\section*{Ballistic electron-wind effective charge: limits and scaling}

\subsection*{Statement}

Consider a homogeneous free-electron gas with charge $-e$ ($e>0$), mass $m$, density $n=k_F^3/3\pi^2$, Fermi energy $E_F$ and transport mean free path $L$. Fixed, spherically symmetric defects of density $n_d$ scatter elastically and independently, each with transport cross-section $S=\int(1-\cos\vartheta)\,d\sigma$. Both $L$ and $S$ are taken at $E_F$. The direct valence $Z_d$ is a parameter, defined by the direct force $eZ_d\mathbf E$ of the macroscopic field. For $k_FL\gg1$, $eEL\ll E_F$ and $\theta=k_BT/E_F\ll1$, the force on a defect is
\begin{equation}\label{main}
\mathbf F=eZ^*\mathbf E,\qquad Z^*=Z_d-W,\qquad W=nLS=\frac{(k_FL)(k_F^2S)}{3\pi^2}.
\end{equation}

Two assumptions fix $S$ and $L$. The defect is a zero-range scatterer with scattering length $a$. The host is an isotropic continuum of longitudinal modulus $C$, whose classical thermal dilatations scatter elastically with deformation potential $D=2E_F/3$ and give a free path $L_0$. Define
\begin{equation}
x=k_F|a|,\qquad s=\frac{x^2}{1+x^2},\qquad c=n_dSL_0,\qquad T_0=\frac{4C}{\pi^2nk_B}.
\end{equation}
Then
\begin{equation}\label{model}
S=\frac{4\pi s}{k_F^2},\qquad L_0=\frac{9\pi C}{k_F^4k_BT},\qquad \frac1W=\frac{n_d}{n}+\frac{T}{sT_0}.
\end{equation}

\subsection*{Limits and crossovers}

A crossover is the point where the leading terms of two regimes have equal magnitude.

\paragraph{Scattering strength and electron density.} At fixed $L$,
\begin{equation}\label{strength}
W=\begin{cases}4\pi nLa^2\,[1-x^2+O(x^4)],&x\ll1,\\[4pt]
\dfrac{4k_FL}{3\pi}\,[1-x^{-2}+O(x^{-4})],&x\gg1.\end{cases}
\end{equation}
At the crossover $x=1$, the growth of $W$ at fixed $a$ and $L$ passes from $n$ to $n^{1/3}$.

\paragraph{Defect concentration and temperature.}
\begin{equation}\label{conc}
W=\begin{cases}\dfrac{sT_0}{T}\,[1-c+O(c^2)],&c\ll1,\\[8pt]
\dfrac{n}{n_d}\,[1-c^{-1}+O(c^{-2})],&c\gg1.\end{cases}
\end{equation}
The crossover $c=1$ lies at $n_d/n=T/sT_0$. It separates a $1/T$ law from saturation at the number of electrons per defect.

\paragraph{Mean free path.} For $Z_d>0$,
\begin{equation}\label{sign}
Z^*=Z_d\Bigl(1-\frac{L}{L_*}\Bigr)=-W\Bigl(1-\frac{L_*}{L}\Bigr),\qquad L_*=\frac{Z_d}{nS}=\frac{3\pi Z_d}{4sk_F}.
\end{equation}
The force follows the field for $L<L_*$ and the electron flow for $L>L_*$. A reversal within the range $k_FL\gg1$ requires $s\ll Z_d$.

\paragraph{Degeneracy.} Thermal smearing of the Fermi surface multiplies $W$ by $1+\Delta+O(\theta^4)$, where
\begin{equation}\label{smear}
\Delta=-\frac{\pi^2}{12}\,u(5-4u)\,\theta^2,\qquad u=\frac{s}{1+c}.
\end{equation}
Since $u(5-4u)$ peaks at $u=5/8$, $|\Delta|\le25\pi^2\theta^2/192$.

\paragraph{Fixed current density.} In terms of the current density $\mathbf j$,
\begin{equation}\label{current}
\mathbf F=\frac{\hbar k_F}{e}\Bigl(\frac{Z_d}{nL}-S\Bigr)\mathbf j,
\end{equation}
so the wind part is independent of $L$.

\subsection*{Proofs}

\paragraph{Dimensions.} In linear response at $\theta\to0$, the number $W$ depends on $\hbar$, $m$, $k_F$, $L$ and $S$. Five quantities with three independent dimensions form two groups, $k_FL$ and $k_F^2S$, and the mass drops out. The drift is proportional to $L$ and the collision rate to $S$, so $W$ is proportional to the product of the groups.

\paragraph{Momentum balance.} With speed $v=\hbar k/m$, energy $\varepsilon$ and relaxation time $\tau=L/v$, the linearised Boltzmann equation changes the Fermi function $f_0$ by $\delta f=e\tau\,(\mathbf E\cdot\mathbf v)\,\partial f_0/\partial\varepsilon$. Electrons of wavevector $\mathbf k$ and unit density deliver momentum to a defect at the rate $\hbar\mathbf k\,vS$. Summing over both spins, with the angular average supplying a factor $1/3$, gives the wind force
\begin{equation}\label{wind}
\mathbf F_w=2\int\frac{d^3k}{(2\pi)^3}\,\hbar\mathbf k\,vS\,\delta f
=-e\mathbf E\int_0^\infty\Bigl(-\frac{\partial f_0}{\partial\varepsilon}\Bigr)\frac{k^3}{3\pi^2}\,L(\varepsilon)S(\varepsilon)\,d\varepsilon .
\end{equation}
As $\theta\to0$, $-\partial f_0/\partial\varepsilon\to\delta(\varepsilon-E_F)$, and adding the direct force proves \eqref{main}. The Drude law $\mathbf E=\hbar k_F\mathbf j/(ne^2L)$ then gives \eqref{current}.

\paragraph{Cross-section and free path.} The zero-range amplitude $-a/(1+ika)$ is isotropic, so $S(\varepsilon)=4\pi a^2/(1+k^2a^2)$. Equipartition gives each dilatation mode in a volume $V$ the mean square $k_BT/CV$. With the one-spin density of states $Vmk/2\pi^2\hbar^2$, the golden rule yields
\begin{equation}
\frac1{L_0}=\frac1v\,\frac{2\pi}{\hbar}\,\frac{D^2k_BT}{C}\,\frac{mk}{2\pi^2\hbar^2}=\frac{m^2D^2k_BT}{\pi\hbar^4C},
\end{equation}
independent of energy. Inserting $D=\hbar^2k_F^2/3m$ gives $L_0$ in \eqref{model} and $nL_0S=sT_0/T$. Independent rates add, $1/L=1/L_0+n_dS$, which completes \eqref{model}. Hence
\begin{equation}
W=\frac{4k_FL}{3\pi}\,\frac{x^2}{1+x^2}=\frac{sT_0/T}{1+c},\qquad c=\frac{n_d}{n}\,\frac{sT_0}{T}.
\end{equation}
Geometric series in $x^{\pm2}$ and $c^{\pm1}$ give \eqref{strength} and \eqref{conc}; factoring $Z_d-nLS$ gives \eqref{sign}.

\paragraph{Smearing.} With $y=\varepsilon/E_F$, the factor $k^3L(\varepsilon)S(\varepsilon)/3\pi^2$ in \eqref{wind} equals $Ww(y)$, where $w=y^{3/2}/(1-u+uy)$. At fixed $n$, the Sommerfeld expansion puts the chemical potential at $E_F(1-\pi^2\theta^2/12)$ to second order. Therefore
\begin{equation}
\Delta=\frac{\pi^2\theta^2}{6}\Bigl[w''(1)-\tfrac12w'(1)\Bigr]=\frac{\pi^2\theta^2}{6}\Bigl(2u^2-\tfrac52u\Bigr),
\end{equation}
which is \eqref{smear}.

\subsection*{Numbers for a model gold wire}

Take $T=1000$ K and $j=10^{10}$ A/m$^2$. The compiled room-temperature elastic constants of gold (Blaschke) are $C_{11}=192.44$, $C_{12}=162.98$ and $C_{44}=42$ GPa. Their directionally averaged longitudinal modulus, $C=(3C_{11}+2C_{12}+4C_{44})/5=214$ GPa, is assumed to hold at $T$. Further assumed parameters are $n=60$ nm$^{-3}$, $|a|=0.1$ nm, $Z_d=1$ and $n_d/n=0.001$, so the following results are the model's.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value\\
\hline
$k_F$ & $12.1$ nm$^{-1}$\\
$E_F$ & $5.59$ eV\\
$S$ & $0.0509$ nm$^2$\\
$L_0$ & $20.4$ nm\\
$L$ & $19.2$ nm\\
$W$ & $58.7$\\
$Z^*$ & $-57.7$\\
$E$ & $432$ V/m\\
Force along $\mathbf E$ & $-3.99 \times 10^{-15}$ N\\
\hline
\end{tabular}
\end{center}

The three inequalities behind \eqref{main} are met: $k_FL=232$, $eEL/E_F=1.5 \times 10^{-6}$ and $\theta=0.0154$, with $\Delta=-3.0 \times 10^{-4}$. The scattering strength, $x=1.21$, lies near its crossover. The defects are dilute, $c=0.0623$: the leading term of \eqref{conc} gives $62.3$ and the first correction brings it to $58.4$. The concentration crossover lies at $n_d/n=0.016$. Finally, $L_*=0.327$ nm is less than a tenth of $L$, so the wind dominates and drives the defect along the electron flow.

The wind valence $W$ falls from near its dilute limit $sT_0/T$ towards the temperature-independent limit $n/n_d$ as defects are added, so the curves for $T=1000$ K and $500$ K draw together. The figure shows $W$ from \eqref{model} against $n_d/n$, starting at the wire's value of $0.001$, with $n$, $|a|$ and $C$ held at the values above. At $1000$ K the two limits cross at $n_d/n=0.016$, where $c=1$ and $W$ is half of either.

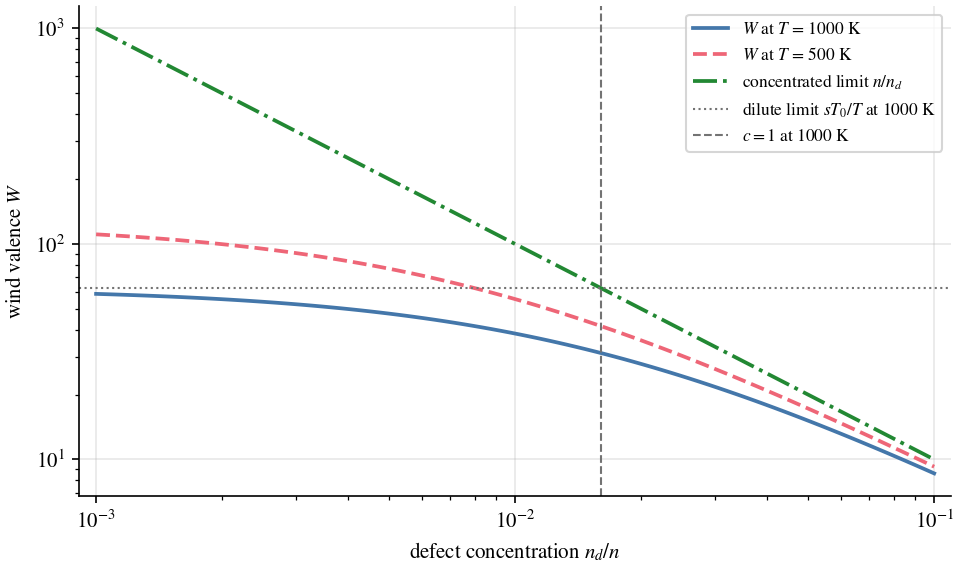

